# Choosing the harmonic for a 30 keV source

An electron with Lorentz factor $\gamma_0=50$ meets a linearly polarized 800 nm wave head-on and radiates straight back against the wave. The on-axis lines have odd order $n$. Their energies and strengths are calculated here in the classical limit, without recoil, for ten cycles of constant amplitude. The wave strength $a_0$ is the peak transverse momentum in units of $mc$, with $m$ the electron mass.

You need a line at 30 keV with a peak density of at least 500 photons per steradian and unit relative bandwidth, per electron. The electron energy is fixed; only $a_0$ can be changed.

**Task.** From the courses of the curves and their change of stroke, identify the line that meets the requirement with the weakest wave, and read off its $a_0$. Then decide whether the next higher order would tolerate a larger or a smaller error in $a_0$.

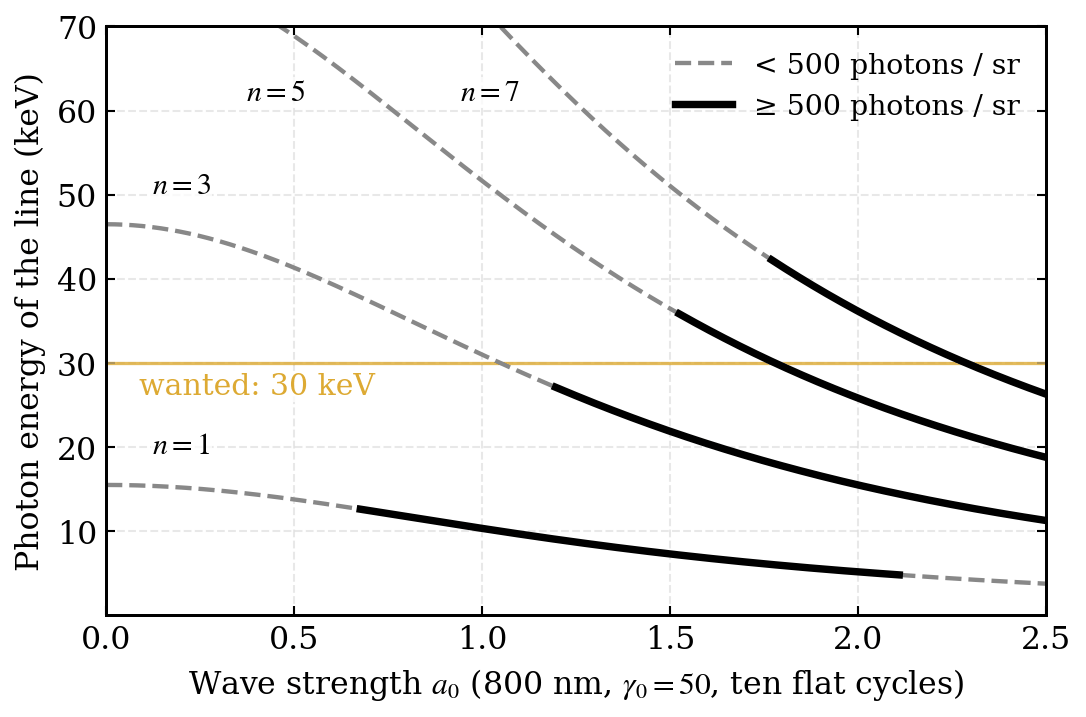

## Line of reasoning

**Which orders can reach 30 keV?** Every curve falls from its value at $a_0=0$, because a stronger transverse oscillation slows the electron's average advance. The fundamental starts too low, so no wave strength can bring it to the gold line. The other three curves cross it.

**Which crossing qualifies first?** Follow the gold line from the left. It meets $n=3$ while that curve is still dashed. A stronger wave does make this line bright enough, but by then its energy has dropped to about 27 keV. The next crossing, with $n=5$, lies on a black stretch. This is the line to choose, and the point on the axis below it is the setting.

The reading can be checked. All the curves follow

$$E_n=\frac{nE_0}{1+a_0^2/2},$$

where $E_0\approx15.5$ keV is the left end of the lowest curve. Your value should therefore satisfy

$$1+\frac{a_0^2}{2}\approx\frac{5\times15.5}{30}\approx2.58 .$$

**What would $n=7$ change?** It also crosses the gold line in black, but there $1+a_0^2/2\approx7\times15.5/30\approx3.62$. Since intensity is proportional to $a_0^2$, the price is a factor of $2.62/1.58\approx1.7$ in intensity.

For the tolerance, lay a ruler along each of the two black curves where it crosses the gold line. The slopes are nearly equal, about 20 keV per unit of $a_0$. The line widths are not: for $N$ equal cycles the relative width is of order $1/(nN)$. With $N=10$, the permitted errors, taken as a shift of one line width, are roughly

| Order | Width at 30 keV | Permitted error in $a_0$ |
|---|---:|---:|
| $n=5$ | 0.6 keV | 0.03 |
| $n=7$ | 0.4 keV | 0.02 |

The higher order thus tolerates a smaller error, and that error is a smaller fraction of a larger $a_0$. Both considerations favour $n=5$.

**What else arrives at this setting?** Follow the vertical through the chosen crossing in both directions. Below it, two curves are black, at one fifth and three fifths of the wanted energy: about 6 and 18 keV. Above it, $n=7$ has just turned black, at seven fifths, or 42 keV. An experiment that needs only 30 keV must therefore select a band around that energy; a filter that removes only the softer lines is not enough.

**Design choice:** use the fifth harmonic at the $a_0$ you read, and hold the wave's intensity to about 3%, twice the relative tolerance in $a_0$. Before fixing the pulse, recalculate the density with its rising and falling edges included. They are left out here and can change the line-centre density by tens of percent or more, which could move the boundary between dashed and black.